The loss of a double hysteresis loop can be read from its area, even when the zero-field crystal has no dipoles along the field. In tetragonal zirconia, neighbouring oxygen columns are displaced in opposite senses (Fig. 1a), but all these displacements lie along $c$, normal to the applied field. The twofold rotations of the structure forbid a dipole component along $x$ on any atom. We therefore modelled the polarization $P$ along $x$ as field-induced and coupled to a nonpolar distortion that eases further polarization. With round coefficients, not fitted to zirconia, this uniform-crystal model gives the loop in Fig. 1b.

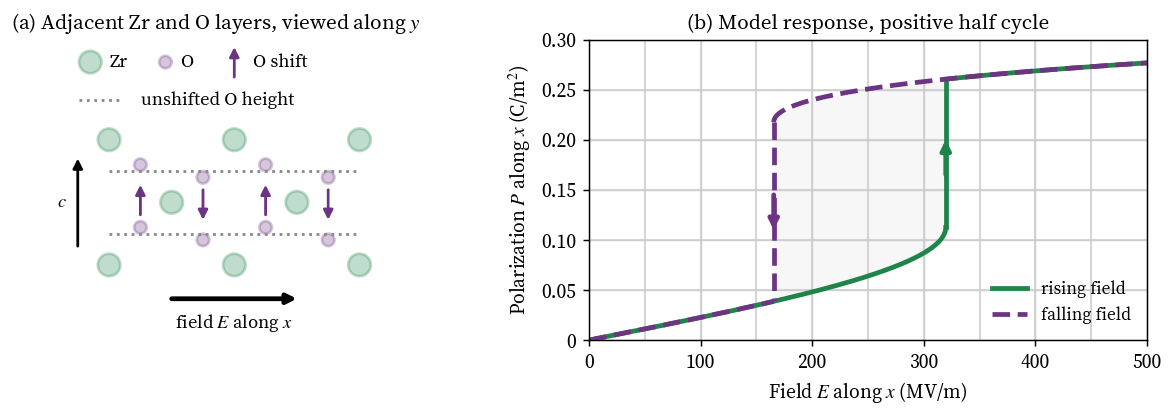

**Figure 1. Oxygen shifts and model double loop.** (a) Adjacent Zr and O layers of tetragonal zirconia at zero field, viewed along $y$. Purple arrows give the directions of the oxygen shifts, not their lengths. (b) Quasi-static response to a field $E$ along $x$, from $E=\alpha P-\beta P^3+\gamma P^5$ with $\alpha=4.5\times10^{9}$ m/F, $\beta=1.5\times10^{11}$ m⁵/(F C²) and $\gamma=1.5\times10^{12}$ m⁹/(F C⁴). Each branch is followed until it loses stability. Grey shading marks the area enclosed by the rising (green, solid) and falling (purple, dashed) branches; the negative half cycle is its mirror image.

Because the work per volume is $\int E\,\mathrm{d}P$, the shaded area is the energy lost per half cycle. One grid rectangle, 50 MV/m wide and 0.05 C/m² high, is worth 2.5 MJ/m³, so counting whole and partial rectangles gives the loss directly. Set against the calculated charging work of 76.8 MJ/m³ up to 500 MV/m (vacuum field energy excluded), the count leaves a little over 60% recoverable. Most of that is released at a single field. Along the dashed vertical segment, $P$ falls by about 0.18 C/m² at 165 MV/m, which returns $165\times0.18\approx30$ MJ/m³, more than the two smooth parts of the falling branch return together. A device built on such a loop would thus deliver most of its energy in the collapse of the polar state. These values belong to a crystal that switches uniformly; in a film, nucleation of small switched regions could start either jump earlier and change the area. Nor does the area identify the mechanism: a model with two opposed sublattice polarizations along $x$ can be constructed to give the same loop, and hence the same loss. Deciding between them requires the zero-field structure, resolved along the field direction.